Critical residence time for desorption from a truncated harmonic well

An adsorbate of mass m moves classically along the normal of a fixed substrate. Its displacement from equilibrium is x, counted positive towards the vacuum. Four premises define the model and the range of validity of the results.

(a) In the electronic ground state the potential is V(x) = kx²/2 up to the cutoff x_D = √(2D/k), and V = D beyond it. The force constant k and the depth D are positive.

(b) The adsorbate is at rest at x = 0 when an electron or a photon excites it at time zero. While excited, it feels a constant outward force F > 0 in place of the force of the well.

(c) Excitation and return to the ground state are sudden, so they change neither position nor velocity. There is no friction in either state and no second excitation.

(d) The return occurs with a constant probability 1/T per unit time, independent of position. Here T is a time, not a temperature.

The time t spent in the excited state is called the residence time. At each "Predict", settle on an answer before reading the solution.

Problem 1. Motion in the excited state

Find the position, velocity and kinetic energy K after a residence time t.

Predict: if t is doubled, by what factor does K grow?

Solution. Newton's law reads m d²x/dt² = F. Integrating twice from rest at the origin gives

v = Ft/m,  x = Ft²/(2m).  (1)

The kinetic energy is therefore

K = mv²/2 = F²t²/(2m) = Fx,  (2)

which is the work done by the force over the distance x. Doubling t multiplies both x and K by four.

Problem 2. Energy after the return

Find the energy E of the motion just after the return, measured from the bottom of the well, and state the condition for desorption.

Predict: must the kinetic energy alone exceed D?

Solution. By premise (c) the adsorbate keeps its kinetic energy and arrives on the ground-state potential at the position it has reached. Hence E = K + V(x). For a return inside the well, x ≤ x_D,

E = Fx + kx²/2 = F²t²/(2m) + kF²t⁴/(8m²).  (3)

For a return beyond the cutoff, E = D + F²t²/(2m). The two expressions agree at x = x_D, and each increases with t. Thus E rises continuously from zero without bound and passes through D once.

After the return E is conserved. If E < D, the adsorbate oscillates with amplitude √(2E/k), which is less than x_D, and stays bound. If E > D, its kinetic energy E − V(x) is positive at every point further out. Since it is already moving outward, it leaves, with final kinetic energy E − D.

The condition for desorption is therefore E > D, or K > D − V(x). The kinetic energy has to cover the part of the depth that remains to be climbed, which is less than D.

Problem 3. The critical residence time

Find the time t_c at which E = D.

Predict: does the critical position x_c lie inside the cutoff, on it, or beyond it?

Solution. At the cutoff the energy is already D + Fx_D, which exceeds D. Because E increases with x, the critical position lies inside the cutoff, and equation (3) applies:

kx_c²/2 + Fx_c − D = 0.

The product of the two roots is −2D/k, so one root is positive and one negative. The adsorbate moves outward, which selects

x_c = (F/k)[√(1 + 2kD/F²) − 1].  (4)

Equation (1) gives t_c² = 2mx_c/F. Inserting (4), the factor F in front cancels:

t_c² = (2m/k)[√(1 + 2kD/F²) − 1].  (5)

The adsorbate desorbs if its residence time exceeds t_c and stays bound if its residence time is shorter.

Problem 4. Strong and weak forces

Find how D is divided between kinetic and potential energy at the threshold, and obtain the limits of t_c for strong and weak forces.

Predict: at fixed m, D and F, does a stiffer well lengthen or shorten t_c?

Solution. Let t_K be the time at which K alone reaches D, and t_V the time at which the adsorbate reaches the cutoff. Equations (2) and (1) give

t_K = √(2mD)/F,  t_V = √(2mx_D/F).

Since t_V⁴ = 8m²D/(kF²), equation (3) at the threshold becomes

(t_c/t_K)² + (t_c/t_V)⁴ = 1.  (6)

The first term is the kinetic share of D and the second the potential share. Both are positive, so t_c is shorter than both t_K and t_V.

Define the pure number β = 2kD/F². By (4) the kinetic share is Fx_c/D = (2/β)[√(1 + β) − 1]. Multiplying numerator and denominator by √(1 + β) + 1 gives

(t_c/t_K)² = 2/[1 + √(1 + β)].  (7)

For a strong force, β → 0, the kinetic share tends to one and t_c/t_K → 1. In this limit the impulse Ft_c equals the escape momentum √(2mD).

For a weak force, β → ∞, the kinetic share tends to zero, and (6) gives t_c/t_V → 1. In this limit the adsorbate has to be carried to the edge of the well while excited.

Raising k increases β and leaves t_K unchanged, so by (7) a stiffer well shortens t_c. The same displacement then stores more potential energy towards the same depth D.

Problem 5. The desorption probability

Find the probability P of desorption per excitation, and the median kinetic energy of the adsorbates that leave.

Predict: can anything desorb if the mean residence time is shorter than t_c?

Solution. Let S(t) be the probability of still being excited at time t. Premise (d) gives dS/dt = −S/T with S(0) = 1, so S = exp(−t/T). Residence times have the probability density −dS/dt = (1/T) exp(−t/T). Its mean is T, which is therefore the lifetime of the excited state.

By Problem 3, P is the integral of this density from t_c to infinity:

P = exp(−t_c/T).  (8)

This is positive for every T > 0. When T is shorter than t_c, desorption comes from the excitations that outlast the mean. Equation (8) also shows that doubling T replaces P by √P.

Among the adsorbates that desorb, the fraction that stay excited longer than t_c + s, with s ≥ 0, is S(t_c + s)/S(t_c) = exp(−s/T). This equals 1/2 at s = T ln 2. Since E increases with t, the median residence time yields the median final kinetic energy:

ε = E(t_c + T ln 2) − D.  (9)

Problem 6. Two isotopes

Two isotopes have masses m₁ < m₂ and, by assumption, the same k, D, F and T. Find the ratio R = P₁/P₂ of their desorption probabilities.

Predict: which isotope desorbs more readily, and does R grow or shrink as desorption becomes rarer?

Solution. The mass does not appear in (4), so both isotopes must reach the same position. By (5) the time needed is proportional to √m. With δ = √(m₂/m₁) − 1, the critical times are related by t_c2 = (1 + δ)t_c1, and (8) gives

R = exp(δ t_c1/T) = (1/P₁)^δ.  (10)

Since δ > 0 and P₁ < 1, R exceeds one: the lighter isotope desorbs more readily. At fixed masses R grows as P₁ falls.

Problem 7. Chlorine on Si(111)

Model a chlorine atom on Si(111) as moving along the normal above a fixed silicon atom. The masses are 34.969 amu for ³⁵Cl and 36.966 amu for ³⁷Cl. Take the assumed parameters D = 4 eV, k = 10 eV/Å², F = 4 eV/Å and T = 3 fs. Results that rest on them belong to this model, not to the real surface. Find t_c, P and ε for ³⁵Cl, and the isotope ratio R.

Predict: would using the strong-force time t_K in place of t_c make P too large or too small?

Solution. The parameters give β = 5 and a cutoff at x_D = 0.894 Å. Equation (4) places the critical position inside it, at x_c = 0.580 Å. There the depth is divided into 2.32 eV of kinetic energy and 1.68 eV of potential energy. Equation (5) gives

t_c = 32.4 fs,

shorter than both t_K = 42.6 fs and t_V = 40.3 fs, as (6) requires.

The critical time t_c is compared with its two limits, t_K and t_V, in a plot against the force F for ³⁵Cl at fixed D = 4 eV and k = 10 eV/Å². It lies below both at every force, approaching t_V ∝ 1/√F for weak forces and t_K ∝ 1/F for strong ones. The two limits cross at F = D/x_D = 4.47 eV/Å, close to the assumed 4 eV/Å, so neither is a good approximation here.

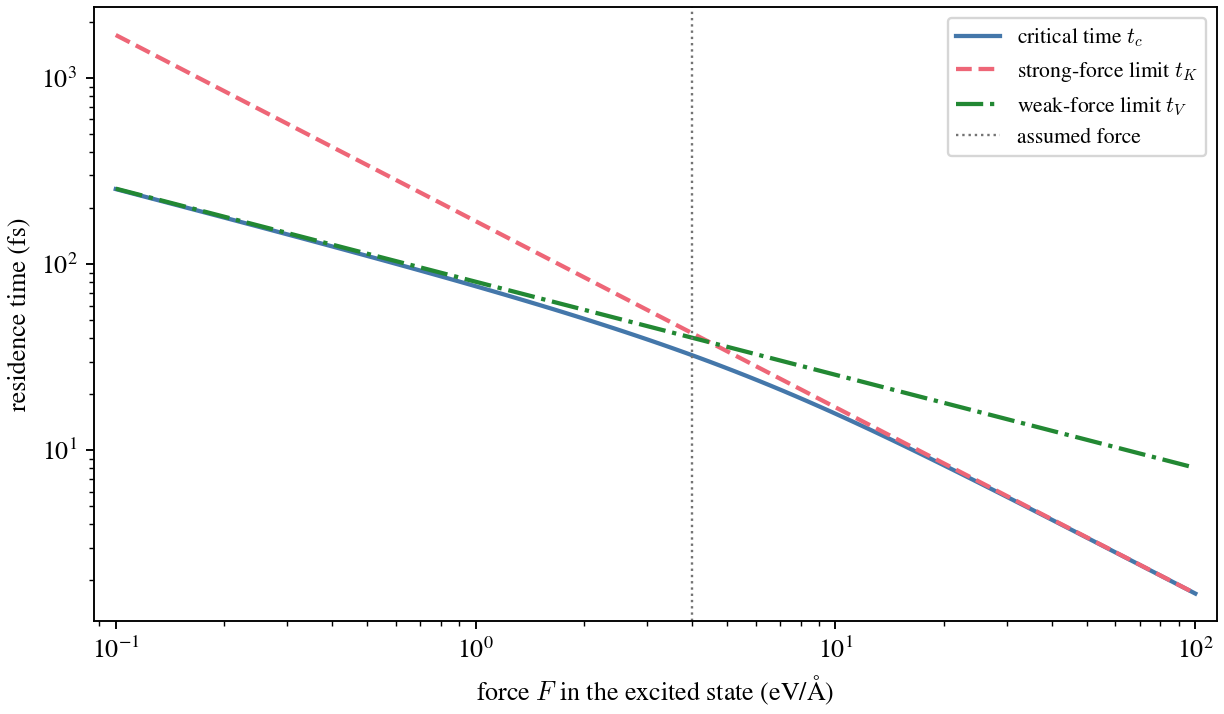

An atom that returns after one lifetime has, by (3), an energy of 0.0200 eV, less than a hundredth of D. Desorption needs t_c/T = 10.8 lifetimes, and (8) gives

P = 2.03 × 10⁻⁵

per excitation. Doubling the lifetime raises this to 0.00451. Using t_K in place of t_c would make P too small by a factor of 30.

The median residence time of the desorbing atoms is 34.5 fs. They have then reached x = 0.657 Å, still inside the cutoff, so (3) applies in (9) and gives ε = 0.782 eV.

For the two isotopes δ = 0.0282. The critical time of ³⁷Cl is 33.3 fs and its desorption probability is 1.50 × 10⁻⁵, so that R = 1.36.

Problem 8. Working back from the isotope ratio

In the same model of Cl on Si(111), treat T as unknown. A made-up reading gives R = 1.25 for the ratio of the ³⁵Cl and ³⁷Cl desorption probabilities. Find P for ³⁵Cl and the lifetime.

Predict: which of the two can be found without knowing k, D and F?

Solution. Taking the logarithm of (10) gives

t_c/T = (ln R)/δ = 7.92

for ³⁵Cl, and (8) then gives P = 3.62 × 10⁻⁴. This probability follows from the ratio and the two masses, whatever the values of k, D and F.

The lifetime requires t_c itself, and so depends on the assumed well and force through (5). With t_c = 32.4 fs from Problem 7, the model's lifetime is

T = δ t_c/ln R = 4.09 fs.

The reading is smaller than the ratio found in Problem 7, and it accordingly implies a longer lifetime and a larger probability of chlorine desorption.